## Where is the equivalent reflection plane of an EUV multilayer?

I am modelling diffraction from a thick EUV mask and want to replace the multilayer under the absorber by a single plane mirror. The reflection is spread over many interfaces, so I do not see at what depth this mirror belongs. Can the depth be derived from coupled-wave theory, and what does it come to for a 20-pair Mo/Si mirror at 13.5 nm?

## Answer

The depth is fixed by the rate at which the reflection phase changes with the normal wavenumber. For a lossless stack of thickness $L$ and coupling constant $\kappa$, at the Bragg centre, it is

$$z_{\rm eq}=\frac{\tanh(\kappa L)}{2\kappa},$$

measured from the top of the stack. The derivation goes from the wave equation to two coupled waves, solves for their reflection coefficient, and compares its phase with that of a displaced mirror.

### 1. Premises and conventions

- The field is monochromatic, with time factor $e^{-i\omega t}$, vacuum wavelength $\lambda$ and $k_0=2\pi/\lambda$. The wavelength is held fixed and the direction of incidence is varied.
- The $z$ axis points into the stack, which fills $0<z<L$. It has $N$ periods of thickness $\Lambda$, so $L=N\Lambda$, and it is uniform in $x$ and $y$. Its grating wavenumber is $K=2\pi/\Lambda$.
- The materials are non-magnetic, isotropic and lossless, so the relative permittivity $\varepsilon(z)$ is real. Its average over a period is $\bar\varepsilon$.
- The half-spaces above and below the stack have permittivity $\bar\varepsilon$. This is called the mean medium. No light arrives from below.
- The light is s-polarised, with electric field $E(z)e^{ik_xx}$ along $y$. The lateral wavenumber is labelled by the vacuum angle $\theta$ through $k_x=k_0\sin\theta$.

Write $\Delta\varepsilon(z)=\varepsilon(z)-\bar\varepsilon$. Maxwell's equations then reduce to the Helmholtz equation

$$E''+\left[k_z^2+k_0^2\,\Delta\varepsilon(z)\right]E=0,\qquad k_z=\sqrt{k_0^2\bar\varepsilon-k_x^2}, \tag{1}$$

where a prime means $d/dz$. The quantity $k_z$, taken real and positive, is the normal wavenumber **in the mean medium**. Above the stack the field is proportional to $e^{ik_zz}+r\,e^{-ik_zz}$. This defines the reflection coefficient $r=|r|e^{i\phi}$, referred to the plane $z=0$.

### 2. What the equivalent plane means

Remove the stack, and put into the mean medium a plane mirror at depth $z_0$ whose own reflection coefficient $r_0$ is independent of $k_z$. At that plane the reflected wave is $r_0$ times the incident wave, so $r\,e^{-ik_zz_0}=r_0\,e^{ik_zz_0}$, or

$$r=r_0\,e^{2ik_zz_0}. \tag{2}$$

The factor 2 counts the way down and the way back. The phase at a single value of $k_z$ cannot fix $z_0$, because any change of $z_0$ can be absorbed in the phase of $r_0$. The slope of the phase does fix it, since (2) gives $d\phi/dk_z=2z_0$. We therefore define the equivalent depth of the stack by

$$z_{\rm eq}=\frac12\,\frac{d\phi}{dk_z}, \tag{3}$$

evaluated at the Bragg centre $k_z=K/2$. The task is now to find $\phi(k_z)$.

### 3. From the wave equation to two coupled waves

Introduce two functions $a(z)$ and $b(z)$ by

$$E=a+b,\qquad E'=ik_z(a-b).$$

This is a change of variables with no approximation. Where $\Delta\varepsilon=0$, $a$ is the downward and $b$ the upward plane wave. Both are continuous at every interface, because $E$ and $E'$ are.

Differentiating the first relation and comparing with the second gives $a'+b'=ik_z(a-b)$. Differentiating the second and using (1) gives $a'-b'=i(k_z+2g)(a+b)$, where

$$g(z)=\frac{k_0^2\,\Delta\varepsilon(z)}{2k_z}.$$

Half the sum and half the difference of these two equations are

$$a'=ik_za+ig\,(a+b),\qquad b'=-ik_zb-ig\,(a+b). \tag{4}$$

Inside the stack, expand the modulation in a Fourier series:

$$\Delta\varepsilon(z)=\sum_{m\ne0}c_m e^{imKz},\qquad c_m=\frac1\Lambda\int_0^\Lambda\Delta\varepsilon(z)\,e^{-imKz}\,dz.$$

There is no $m=0$ term, since the mean has been subtracted. Because $\Delta\varepsilon$ is real, $c_{-m}=c_m^*$. Write $c_1=|c_1|e^{i\psi}$, and assume $c_1\neq0$.

Next take out the rapid oscillation that the waves have at the Bragg centre, and define the detuning $\delta$:

$$a=A(z)\,e^{iKz/2},\qquad b=B(z)\,e^{-iKz/2-i\psi},\qquad \delta=k_z-\frac K2.$$

Substitution into (4) gives

$$A'=i\delta A+igA+ig\,e^{-iKz-i\psi}B,$$

$$B'=-i\delta B-igB-ig\,e^{iKz+i\psi}A.$$

The **coupled-wave approximation** is the further premise that $|g|\ll K$ and $|\delta|\ll K$, so that $A$ and $B$ change little in one period, and that each coefficient may then be replaced by its average over a period. The average of $g$ is zero. The average of $g\,e^{-iKz-i\psi}$ selects the term $c_1$, and that of $g\,e^{iKz+i\psi}$ selects $c_{-1}$. Both equal $k_0^2|c_1|/(2k_z)$. As part of the same premise we evaluate this number at $k_z=K/2$, and obtain

$$A'=i\delta A+i\kappa B,\qquad B'=-i\delta B-i\kappa A,\qquad \kappa=\frac{k_0^2|c_1|}{K}. \tag{5}$$

These equations set the convention for $\kappa$: it is real and positive, and it couples amplitudes, not intensities. The boundary condition is $B(L)=0$, and the reflection coefficient is $r=e^{-i\psi}B(0)/A(0)$.

### 4. Solving for the reflection coefficient

In matrix form, (5) reads

$$\begin{pmatrix}A\\B\end{pmatrix}'=M\begin{pmatrix}A\\B\end{pmatrix},\qquad M=i\begin{pmatrix}\delta&\kappa\\-\kappa&-\delta\end{pmatrix}.$$

Multiplying out shows that $M^2$ is $\gamma^2$ times the unit matrix, with $\gamma=\sqrt{\kappa^2-\delta^2}$. We work in the range $|\delta|<\kappa$, where $\gamma$ is real and positive. The even and odd powers in the exponential series then sum separately:

$$e^{Ms}=\cosh(\gamma s)+\frac{M}{\gamma}\sinh(\gamma s).$$

Start at the bottom of the stack, where $(A,B)=(t,0)$ for some transmitted amplitude $t$, and propagate by $s=z-L$:

$$A(z)=t\left[\cosh\gamma(L-z)-\frac{i\delta}{\gamma}\sinh\gamma(L-z)\right],\qquad B(z)=t\,\frac{i\kappa}{\gamma}\sinh\gamma(L-z). \tag{6}$$

The amplitude $t$ cancels in the ratio at $z=0$, leaving

$$r=e^{-i\psi}\,\frac{i\kappa\sinh\gamma L}{\gamma\cosh\gamma L-i\delta\sinh\gamma L}. \tag{7}$$

The squared modulus of the denominator is $\gamma^2\cosh^2\gamma L+\delta^2\sinh^2\gamma L=\kappa^2\cosh^2\gamma L-\delta^2$. Hence the reflectance is

$$|r|^2=\frac{\kappa^2\sinh^2\gamma L}{\kappa^2\cosh^2\gamma L-\delta^2}, \tag{8}$$

which equals $\tanh^2\kappa L$ at the Bragg centre.

The numerator of (7), together with the prefactor, has the constant phase $\phi_B=\pi/2-\psi$. The denominator has a positive real part, so its phase is $-\arctan[(\delta/\gamma)\tanh\gamma L]$ on the principal branch. Subtracting the second phase from the first gives

$$\phi=\phi_B+\arctan\!\left(\frac{\delta}{\gamma}\tanh\gamma L\right). \tag{9}$$

### 5. The slope at the Bragg centre

Since $K$ is fixed, $d/dk_z=d/d\delta$. Write the argument of the arctangent as $\delta\,G$, with $G=\tanh(\gamma L)/\gamma$. The chain rule gives

$$\frac{d\phi}{d\delta}=\frac{G+\delta\,dG/d\delta}{1+\delta^2G^2}.$$

At $\delta=0$ we have $\gamma=\kappa$, and $dG/d\delta$ is finite, so the slope is $G=\tanh(\kappa L)/\kappa$. The definition (3) then yields

$$\boxed{\,z_{\rm eq}=\frac{\tanh(\kappa L)}{2\kappa}\,} \tag{10}$$

The phase $\psi$, which records where in the period the stack begins, has dropped out. Letting $\kappa$ vary with $k_z$ in (9) would give the same slope, because that variation enters through $dG/d\delta$, which is multiplied by $\delta=0$.

The depth grows with $L$, since $dz_{\rm eq}/dL=1/(2\cosh^2\kappa L)$ is positive. Because $\tanh\kappa L$ is smaller than both $\kappa L$ and 1, the depth lies below both of its limiting values:

$$z_{\rm eq}\to\frac L2\quad(\kappa L\to0),\qquad z_{\rm eq}\to\frac1{2\kappa}\quad(\kappa L\to\infty).$$

The fields explain both limits. For $\delta=0$ and unit incident amplitude, (6) becomes

$$A=\frac{\cosh\kappa(L-z)}{\cosh\kappa L},\qquad B=i\,\frac{\sinh\kappa(L-z)}{\cosh\kappa L}.$$

In a weakly reflecting stack $A$ stays close to 1. Every period then contributes equally to $B(0)=i\kappa\int_0^LA\,dz$, and the equivalent plane is at the middle. In a thick stack $A\to e^{-\kappa z}$. The downward intensity decays as $e^{-2\kappa z}$, so the equivalent plane is where this intensity has fallen to $1/e$, at half the decay length of the amplitude.

For any thickness the same fields give

$$\int_0^L\left(|A|^2+|B|^2\right)dz=\frac{\sinh2\kappa L}{2\kappa\cosh^2\kappa L}=\frac{\tanh\kappa L}{\kappa}=2z_{\rm eq}.$$

A totally reflecting mirror at depth $z_{\rm eq}$ would have $|A|^2+|B|^2=2$ above it and no field below it. The stack and that mirror thus hold the same depth-integrated intensity of the two waves.

### 6. The error of the plane away from the centre

Put $\eta=\delta/\kappa$, $\xi=\kappa L$ and $\tau=\tanh\xi$. To second order in $\eta$, $\gamma=\kappa(1-\eta^2/2)$ and $\tanh\gamma L=\tau-\xi(1-\tau^2)\eta^2/2$. Therefore

$$\frac\delta\gamma\tanh\gamma L=\tau\eta+\frac{\tau-\xi(1-\tau^2)}{2}\,\eta^3+O(\eta^5).$$

With $\arctan w=w-w^3/3+O(w^5)$ and $\tau\eta=2\delta z_{\rm eq}$, the phase is

$$\phi-\phi_B=2\delta z_{\rm eq}+\left[\frac{\tau-\xi(1-\tau^2)}{2}-\frac{\tau^3}{3}\right]\eta^3+O(\eta^5). \tag{11}$$

There is no quadratic term, so the phase error of the plane mirror starts at third order in the detuning. For a thick stack the bracket tends to $1/6$. This agrees with the limit of (9), which is $\phi-\phi_B=\arcsin\eta$.

The reflectance (8) is even in $\delta$, so the modulus has no linear term. With $r_B=e^{i\phi_B}\tanh\kappa L$ we have

$$r=r_B\,e^{2i\delta z_{\rm eq}}\left[1+O(\eta^2)\right]. \tag{12}$$

This is the mirror law (2), with $z_0=z_{\rm eq}$ and $r_0=r_Be^{-iKz_{\rm eq}}$. It holds under the premises of Section 1 and the coupled-wave approximation, for waves with $|\delta|\ll\kappa$.

### 7. What this means for the mask

The field that the absorber sends downward is a superposition of plane waves with different $k_x$. The stack is laterally uniform, so it conserves $k_x$ and multiplies each wave by its own $r$. For those waves that have $|\delta|\ll\kappa$, (12) makes that factor, to first order in the detuning, a constant times $e^{2ik_zz_{\rm eq}}$, which is the propagator for a distance $2z_{\rm eq}$ in the mean medium. To this order, the part of the field made up of those waves returns to $z=0$ propagated over that distance and multiplied by a constant.

At oblique incidence the returning field is also displaced sideways. Take a beam whose narrow spectrum is centred on the Bragg direction, and expand $\phi$ to first order in $k_x$. Each component $e^{ik_xx}$ becomes, apart from a common factor, $e^{ik_x(x+d\phi/dk_x)}$. The beam is therefore shifted by $-d\phi/dk_x$. From (1), $dk_z/dk_x=-k_x/k_z$, so

$$\Delta x=2z_{\rm eq}\,\frac{k_x}{k_z}=\frac{2z_{\rm eq}\sin\theta}{\sqrt{\bar\varepsilon-\sin^2\theta}}. \tag{13}$$

To place the mirror in vacuum instead, suppose that the mean medium is entered through a transition that reflects nothing and adds a constant phase. The slope must then be taken with respect to the vacuum normal wavenumber $q=k_0\cos\theta$. At fixed wavelength $k_z^2=q^2+k_0^2(\bar\varepsilon-1)$, so $dk_z/dq=q/k_z$ and

$$z_{\rm vac}=\frac12\frac{d\phi}{dq}=\frac{z_{\rm eq}\cos\theta}{\sqrt{\bar\varepsilon-\sin^2\theta}}. \tag{14}$$

Both descriptions give the same displacement, since $2z_{\rm vac}\tan\theta$ equals (13).

### 8. Numerical illustration: 20 pairs at 13.5 nm

Represent the Mo/Si mirror by a lossless model with $N$ = 20 pairs. The upper layer of each pair stands for Mo, with an assumed real index $n_1$ = 0.92 and an assumed fraction $f$ = 0.4 of the period. The lower layer stands for Si, with an assumed real index $n_2$ = 1.00. All results below belong to this model and are not measured properties of Mo/Si.

Averaging over a period, and doing the Fourier integral for $c_1$, gives

$$\bar\varepsilon=fn_1^2+(1-f)n_2^2,\qquad c_1=(n_1^2-n_2^2)\,e^{-i\pi f}\,\frac{\sin\pi f}{\pi}.$$

Choose the period so that the Bragg centre lies at $\theta_B$ = 6° for $\lambda$ = 13.5 nm. The condition $k_z=K/2$ requires $\Lambda=\lambda/\big(2\sqrt{\bar\varepsilon-\sin^2\theta_B}\big)$.

| Quantity | Value |
|---|---|
| Mean permittivity $\bar\varepsilon$ | 0.9386 |
| Fourier amplitude $\lvert c_1\rvert$ | 0.0465 |
| Period $\Lambda$ | 7.01 nm |
| Thickness $L$ | 140 nm |
| Coupling constant $\kappa$ | 0.0112 nm⁻¹ |
| $\kappa L$ | 1.57 |
| Largest value of $\lvert g\rvert/K$ | 0.025 |
| Central reflectance $\tanh^2\kappa L$ | 0.842 |

Equation (10) gives $z_{\rm eq}$ = **40.8 nm**, or 5.8 periods below the top. This is 92 percent of the thick-stack value $1/(2\kappa)$ = 44.5 nm.

The period averaging can be checked on the same model by solving (1) layer by layer. In layer $j$, of thickness $d_j$, the field is a combination of $\cos k_jz$ and $\sin k_jz$ with $k_j=\sqrt{k_0^2n_j^2-k_x^2}$. The vector $(E,\,E'/k_z)$ is therefore carried across the layer by

$$T_j=\begin{pmatrix}\cos k_jd_j&(k_z/k_j)\sin k_jd_j\\-(k_j/k_z)\sin k_jd_j&\cos k_jd_j\end{pmatrix}.$$

The whole stack has the matrix $Q=(T_2T_1)^N$. It must map $(1+r,\;i(1-r))$ at the top onto a multiple of $(1,\,i)$ at the bottom, which gives

$$r=\frac{Q_{12}+Q_{21}+i(Q_{22}-Q_{11})}{Q_{12}-Q_{21}+i(Q_{11}+Q_{22})}.$$

At $k_z=K/2$ this yields a reflectance of 0.841 and, by numerical differentiation of the phase, a depth of 40.3 nm. The coupled-wave depth differs from it by 1.3 percent.

The equivalent plane follows the middle of a thin stack, $L/2$, and levels off at $1/(2\kappa)$ = 44.5 nm as pairs are added. The figure shows the depth (10) against $N$ at fixed $\Lambda$ = 7.01 nm and $\kappa$ = 0.0112 nm⁻¹, together with these two limits, which meet at $\kappa L=1$, or about 13 pairs. The point is the layer-by-layer depth for 20 pairs, where the curve is already close to its thick-stack value.

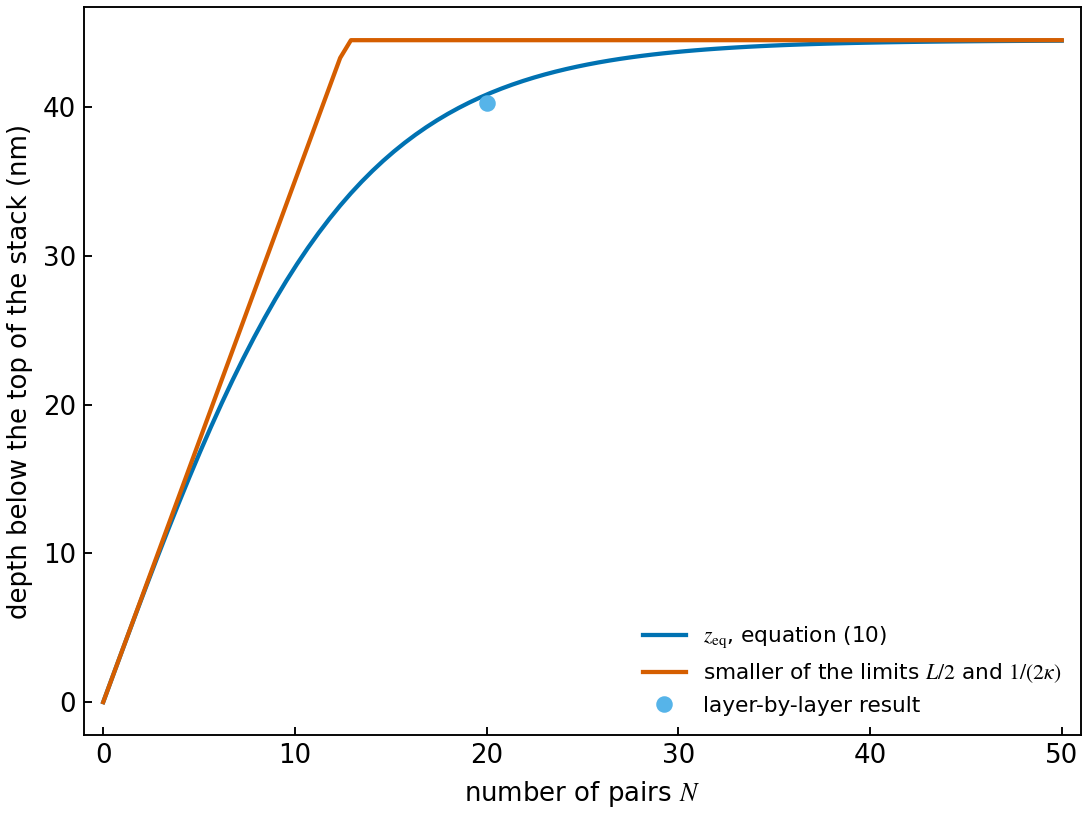

For waves arriving at other angles, the coupled-wave phase (9) compares with that of the equivalent plane as follows.

| $\theta$ | $\delta/\kappa$ | Reflectance (8) | $\phi-\phi_B$ (rad) | $2\delta z_{\rm eq}$ (rad) |
|---|---|---|---|---|
| 0° | 0.234 | 0.837 | 0.216 | 0.215 |
| 9° | -0.292 | 0.834 | -0.270 | -0.268 |
| 12° | -0.701 | 0.788 | -0.671 | -0.643 |

At 12° the equivalent plane misses the phase (9) by 0.028 rad. A mirror at the top surface, matched in phase at the Bragg centre, would miss it by 0.67 rad.

For this model the replacement mirror thus belongs 40.8 nm below the top of the stack in the mean medium, or 42.2 nm below it in vacuum by (14). By (13), a beam incident at 6° returns displaced sideways by 8.87 nm.